# Scale length of a thin film between a gate and a ground plane

A gate lies on a front insulator of thickness $t_i$, followed by a semiconductor film of thickness $t_s$, a buried oxide of thickness $t_b$ and a ground plane. The relative permittivities are $\varepsilon_i$, $\varepsilon_s$ and $\varepsilon_b$. The coordinate $y$ runs from the front face of the film ($y=0$) towards the ground plane, so the gate sits at $y=-t_i$ and the ground plane at $y=t_s+t_b$. The coordinate $x$ runs along the film from the drain towards the source.

**Premises.** The layers are uniform and isotropic, and nothing depends on the third direction. Both electrodes are equipotentials over the whole length considered. Mobile charge is neglected; fixed charge, in the layers and at their interfaces, depends on $y$ alone.

At each line marked **Predict**, stop and write down your answer before reading on.

## Problem 1: What does the drain add to the potential?

Separate the drain's disturbance from the long-channel potential, and find the equation for its profile across the stack.

**Predict:** which boundary value does the disturbance take on the two electrodes?

### Solution

Let $\phi_0(y)$ be the long-channel potential. It satisfies Poisson's equation with all the fixed charge and takes the applied voltages on both electrodes. The full potential $\phi$ has the same charge and the same electrode voltages. The difference $\psi=\phi-\phi_0$ therefore obeys Laplace's equation in each layer and vanishes on both electrodes. At each interface $\psi$ and $\varepsilon\,\partial\psi/\partial y$ are continuous, because the interface charge cancels in the difference.

Try a disturbance that decays away from the drain:

$$\psi=X(y)\,e^{-x/\lambda},\qquad X''=-\frac{X}{\lambda^2}.$$

Continuity at every $x$ requires the same $\lambda$ in all three layers. Write $k=1/\lambda$.

To see that $k^2$ is real and positive, multiply $-(\varepsilon X')'=k^2\varepsilon X$ by $X^*$ and integrate across the stack. The boundary terms vanish at the electrodes and cancel at the interfaces, which leaves

$$\int\varepsilon|X'|^2\,dy=k^2\int\varepsilon|X|^2\,dy .$$

Both integrals are positive for a nonzero mode. Each mode thus has a real decay length, and the mode with the largest $\lambda$ decays most slowly. That $\lambda$, called $\lambda_1$, is the scale length.

## Problem 2: What does the film feel of each insulator?

Express the effect of each insulator on the film by one number.

**Predict:** which sine vanishes at the gate, and which at the ground plane?

### Solution

The solutions that vanish on the electrodes are

$$X=A\sin\frac{y+t_i}{\lambda}\ \text{(front)},\qquad X=B\sin\frac{t_s+t_b-y}{\lambda}\ \text{(buried)}.$$

Abbreviate $a=t_i/\lambda$, $s=t_s/\lambda$ and $b=t_b/\lambda$. When $\sin a$ and $\sin b$ are nonzero, the ratios of flux to amplitude at the two film faces are

$$\left.\frac{\lambda\varepsilon X'}{X}\right|_{y=0}=\varepsilon_i\cot a\equiv Y_1,\qquad
-\left.\frac{\lambda\varepsilon X'}{X}\right|_{y=t_s}=\varepsilon_b\cot b\equiv Y_2 .$$

The minus sign makes the two definitions symmetric: each derivative points from the electrode towards the film.

## Problem 3: Which values of $\lambda$ fit the film?

Join the three layers and obtain the mode equation.

**Predict:** four amplitudes meet four interface conditions. What must happen for a nonzero solution to exist?

### Solution

The four conditions must be linearly dependent. In the film put $X=C\cos(y/\lambda)+S\sin(y/\lambda)$. The front interface gives

$$C=A\sin a,\qquad \varepsilon_s S=\varepsilon_i A\cos a,$$

and the back interface gives

$$C\cos s+S\sin s=B\sin b,\qquad \varepsilon_s(-C\sin s+S\cos s)=-\varepsilon_b B\cos b .$$

Multiply the third condition by $\varepsilon_b\cos b$ and the fourth by $\sin b$, and add them. The amplitude $B$ drops out. Insert $C$ and $S$, then multiply by $\varepsilon_s/A$. Here $A\neq0$, since $A=0$ would make every other amplitude vanish. The result is

$$\varepsilon_s(\varepsilon_i\cos a\sin b+\varepsilon_b\sin a\cos b)\cos s-(\varepsilon_s^2\sin a\sin b-\varepsilon_i\varepsilon_b\cos a\cos b)\sin s=0 .$$

This form has no poles and covers every mode. For nonzero $\sin a$ and $\sin b$, divide by their product:

$$\varepsilon_s(Y_1+Y_2)\cos s=(\varepsilon_s^2-Y_1Y_2)\sin s .$$

If also $\cos s\neq0$, this becomes

$$\boxed{\tan\frac{t_s}{\lambda}=\frac{\varepsilon_s(Y_1+Y_2)}{\varepsilon_s^2-Y_1Y_2}}$$

The denominator cannot vanish at such a mode. If it did, the previous line would require $Y_2=-Y_1$, hence $Y_1Y_2=-Y_1^2\le0$, which contradicts $Y_1Y_2=\varepsilon_s^2>0$. If $\cos s=0$, the mode condition is $Y_1Y_2=\varepsilon_s^2$.

## Problem 4: Which root is the scale length?

The tangent equation has many roots. Find a form that identifies the one with the largest $\lambda$.

**Predict:** if all permittivities were equal, how many half-waves of the sine would the slowest mode fit between the electrodes?

### Solution

Replace each insulator by an angle between $0$ and $\pi$:

$$\cot\alpha=\frac{Y_1}{\varepsilon_s},\qquad \cot\beta=\frac{Y_2}{\varepsilon_s}.$$

The addition theorems turn the mode equation into

$$\varepsilon_s(Y_1+Y_2)\cos s-(\varepsilon_s^2-Y_1Y_2)\sin s=\frac{\varepsilon_s^2\sin(s+\alpha+\beta)}{\sin\alpha\,\sin\beta}=0 .$$

Hence $\Theta(k)=kt_s+\alpha+\beta$ must be a multiple of $\pi$.

Now follow $\Theta$ as $k$ rises from zero to $k_*=\pi/\max(t_i,t_b)$. In this interval both $a$ and $b$ lie between $0$ and $\pi$. Differentiation gives

$$\frac{d\alpha}{da}=\frac{\varepsilon_i\varepsilon_s}{\varepsilon_s^2\sin^2a+\varepsilon_i^2\cos^2a}>0,$$

and the same form holds for $\beta$, with $b$ and $\varepsilon_b$. So $\Theta$ increases strictly. It starts from $0$, since both cotangents diverge to $+\infty$ as $k\to0$. As $k\to k_*$, the angle of the thicker insulator tends to $\pi$, while $kt_s$ and the other angle remain positive. The limit of $\Theta$ therefore exceeds $\pi$.

It follows that $\Theta=\pi$ has one root in this interval, and no mode has a smaller $k$. The scale length obeys

$$\boxed{\frac{t_s}{\lambda_1}+\alpha(\lambda_1)+\beta(\lambda_1)=\pi}$$

For equal permittivities $\alpha=a$ and $\beta=b$, so $\lambda_1=(t_i+t_s+t_b)/\pi$: one half-wave spans the stack.

## Problem 5: How short can the scale length become?

Keep the buried oxide fixed, and thin the film and the front insulator as far as you like.

**Predict:** does $\lambda_1$ then tend to zero?

### Solution

It does not. The root found in Problem 4 lies below $k_*$, so $1/\lambda_1<\pi/t_b$ and $1/\lambda_1<\pi/t_i$. The boxed phase condition also gives $t_s/\lambda_1=\pi-\alpha-\beta<\pi$. Together,

$$\boxed{\lambda_1>\frac{\max(t_i,t_s,t_b)}{\pi}}$$

In particular, $\lambda_1$ is never below $t_b/\pi$, whatever the permittivities.

This bound cannot be raised for all stacks with a given $t_b$. Fix any $k<\pi/t_b$ and let $t_i$ and $t_s$ tend to zero. Then $kt_s\to0$ and $\alpha\to0$, so $\Theta(k)\to\beta(k)<\pi$. The root must eventually lie above this $k$. As $k$ may be chosen arbitrarily close to $\pi/t_b$, the scale length tends to $t_b/\pi$.

## Problem 6: An InGaAs film on an Al₂O₃ bonding layer

Take a model of a 10 nm InGaAs film on a 15 nm Al₂O₃ bonding layer, with a ground plane beneath. The front insulator has an assumed thickness of 3 nm. The assumed relative permittivities are 9 for the front insulator, 14 for the film and 9 for the bonding layer.

1. Find $\lambda_1$ and the distance over which the slowest mode falls by a factor of 100.
2. Find the film face at which this mode is stronger.
3. Repeat the calculation for a bonding layer of 5 nm.
4. Decide whether thinning the film and front insulator alone can bring $\lambda_1$ down to 4 nm on the original bonding layer.

**Predict:** does the slowest mode peak inside the film, or below it?

### Solution

**Scale length.** Solving $\Theta=\pi$ numerically gives the following values. The decay distance is $\lambda_1\ln(100)$.

| Quantity | 15 nm layer | 5 nm layer |
|---|---:|---:|
| $t_s/\lambda_1$ | 1.07 | 1.52 |
| $\alpha$ | 0.478 | 0.650 |
| $\beta$ | 1.59 | 0.975 |
| $\lambda_1$ (nm) | 9.34 | 6.59 |
| Lower bound $t_b/\pi$ (nm) | 4.77 | 1.59 |
| Decay distance (nm) | 43.0 | 30.4 |

In each column the first three entries add up to $\pi$, apart from rounding.

**Stronger face.** In the film the mode is proportional to $\sin(y/\lambda_1+\alpha)$. Its argument runs from $\alpha$ at the front face to $\pi-\beta$ at the back face. For the 15 nm layer $\beta>\pi/2$, so the argument stays below $\pi/2$ and the mode grows all the way to the back face. The peak lies in the bonding layer. The amplitudes at the two faces have the ratio

$$\frac{X(t_s)}{X(0)}=\frac{\sin\beta}{\sin\alpha}=2.18 .$$

Within the film, the slowest part of the drain's disturbance is thus strongest at the back face.

**Thinner bonding layer.** The change to 5 nm reduces $\lambda_1$ to 0.706 of its former value. Now $\alpha$ and $\beta$ are both below $\pi/2$, so the peak moves into the film. It lies where the sine's argument equals $\pi/2$:

$$y=\lambda_1\left(\frac{\pi}{2}-\alpha\right)=6.07\ \text{nm}.$$

**Target.** A scale length of 4 nm lies below the bound $t_b/\pi=4.77$ nm of the original bonding layer. Thinning the film and front insulator alone cannot reach it. The bonding layer itself must be thinner than $\pi\lambda_1=12.6$ nm. This condition is necessary; the phase condition then decides whether a particular stack meets the target.

Thinning the film and front insulator on the original bonding layer lowers $\lambda_1$ only towards the bound $t_b/\pi$, which lies above the target. The figure shows this as $\lambda_1$ against $t_s$ at the permittivities of the model, for front insulators of 3 nm and 0.3 nm on the 15 nm layer, and for the 3 nm insulator on the 5 nm layer. Only the curve for the thinner bonding layer crosses the target.

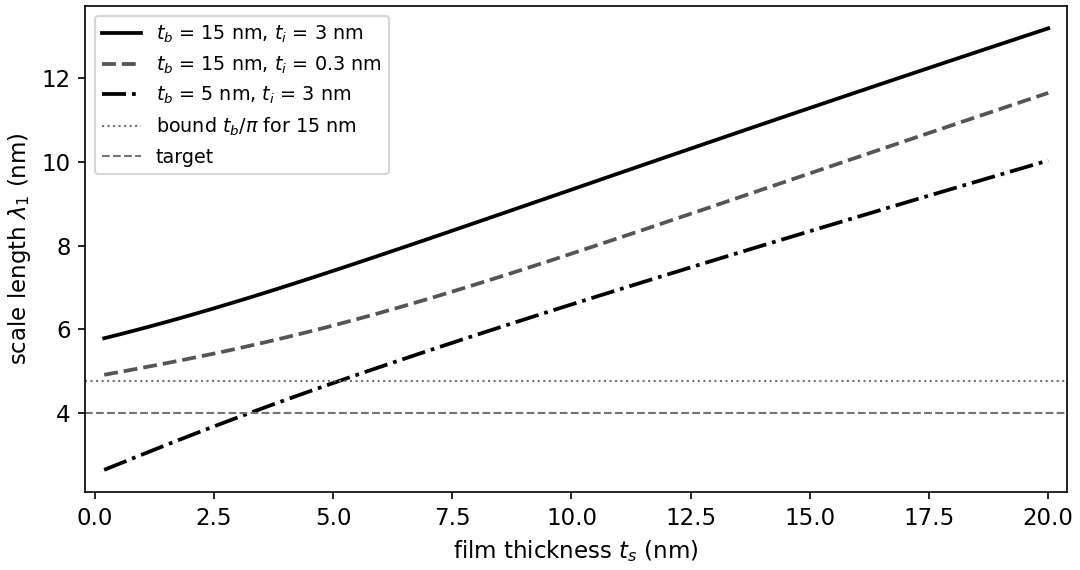

